# How a 128-bit adder's delay bound responds to changes

An adder takes two 128-bit operands $A$ and $B$, has no carry-in, and delivers a carry-out. It is built from six-input lookup tables (LUTs) under these premises:

- Each LUT has one output, which is a Boolean function of at most $r=6$ inputs.
- The network has no loops, and no logic outside the LUTs.
- All operand bits arrive together, each on its own wire, and wires add no delay.
- Every LUT has the same delay $\tau$, an assumed 200 ps. The delay of the circuit is $\tau$ times the number of LUTs on its longest path.

**Question.** How does the lower bound on the carry-out delay respond to each change below, made alone?

1. A carry-in is added.
2. The width is halved to 64 bits.
3. The width is doubled to 256 bits.
4. The LUTs have four inputs.
5. The LUTs have seven inputs, with $\tau$ unchanged.
6. Operand $B$ is fixed at the constant 1.
7. The LUT delay rises to an assumed 250 ps.

## The bound

**Every operand bit matters.** Number the bits from 0 to $n-1$. The carry-out is 1 exactly when $A+B\ge 2^n$. To test bit $a_i$, set $b_i=1$, set $a_j=1$ and $b_j=0$ for all $j>i$, and set all bits below $i$ to 0. With $a_i=0$,

$$A+B=\sum_{j=i}^{n-1}2^j=2^n-2^i<2^n,$$

so the carry-out is 0. With $a_i=1$ the sum is $2^n$, and the carry-out is 1. Exchanging $A$ and $B$ gives the same result for $b_i$. The carry-out therefore depends on $m=2n$ bits.

**Depth limits the number of bits.** A wire at depth 0 carries at most one input bit. If a signal of depth at most $d-1$ depends on at most $r^{d-1}$ bits, a LUT at depth $d$ depends on at most $r\cdot r^{d-1}=r^d$ bits. A carry-out at depth $D$ thus requires $r^D\ge m$, or

$$D\ge D_{\min}=\lceil\log_r m\rceil,\qquad T_{\min}=D_{\min}\,\tau .$$

Here $r\ge2$, and $D_{\min}$ is the smallest whole number that satisfies $r^D\ge m$.

For the original adder, $m=$ 256. Three levels reach at most $6^3=$ 216 bits, and four reach at most $6^4=$ 1296. Hence $D_{\min}=$ 4 and $T_{\min}=$ 800 ps.

## Prediction by reasoning

The level count is a staircase: it moves when $m$ crosses a power of $r$. With six-input LUTs it stays at four for $6^3<m\le6^4$, which means widths from 109 to 648 bits.

1. **Carry-in: no effect.** If $A+B=2^n-1$, the carry-in decides the carry-out, so $m$ grows by one. It stays on the same step.
2. **Half the width: down one level.** The new $m$ fits within the reach of three levels but exceeds that of two, $6^2$.
3. **Double the width: no effect.** The new $m$ is still below $6^4$.
4. **Four-input LUTs: no effect.** Four levels now reach $4^4=$ 256 bits, which equals $m$. Three levels reach fewer.
5. **Seven-input LUTs: down one level.** Three levels suffice for the count when $r\ge m^{1/3}=$ 6.35. Six inputs fall short of this value and seven exceed it, while two levels reach $7^2$ bits, fewer than $m$.
6. **Constant operand: down one level.** $A+1\ge2^n$ requires every bit of $A$ to be 1. The carry-out is the AND of $n$ bits, so $m=n$, as many bits as in change 2.
7. **Slower LUTs: same levels, longer time.** $T_{\min}$ is proportional to $\tau$, so it grows by the factor 1.25.

## Check by calculation

| Case | $m$ | $r$ | $D_{\min}$ | $T_{\min}$ (ps) |
|---|---:|---:|---:|---:|
| Original | 256 | 6 | 4 | 800 |
| 1. Carry-in | 257 | 6 | 4 | 800 |
| 2. Half width | 128 | 6 | 3 | 600 |
| 3. Double width | 512 | 6 | 4 | 800 |
| 4. Four-input LUTs | 256 | 4 | 4 | 800 |
| 5. Seven-input LUTs | 256 | 7 | 3 | 600 |
| 6. $B=1$ | 128 | 6 | 3 | 600 |
| 7. Slower LUTs | 256 | 6 | 4 | 1000 |

The calculation confirms all seven predictions. Changes 2, 5 and 6 each lower the time bound by one LUT delay, 200 ps.

At which operand widths does the lower bound gain a level? The plot shows $D_{\min}$ against the width for six-input LUTs, two variable operands and no carry-in, together with $\log_6 m$ before it is rounded up. The original width of 128 bits and the doubled width of 256 bits lie on the same step, while the halved width of 64 bits lies one step lower.

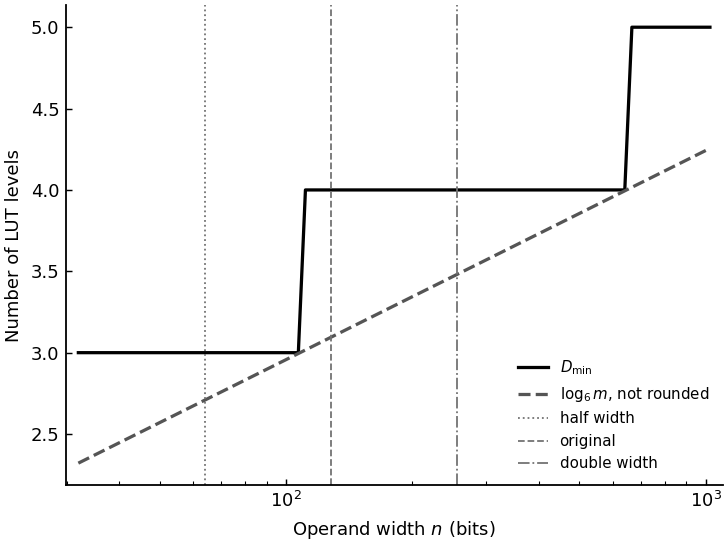

Change 5 also gives a trade-off. If a seven-input LUT has its own delay $\tau_7$, its time bound is lower than the original one when $3\tau_7<4\tau$, or $\tau_7<$ 267 ps.

These responses belong to the lower bound. A lower $D_{\min}$ means that the input count no longer excludes a shallower circuit; it does not prove that such a circuit exists.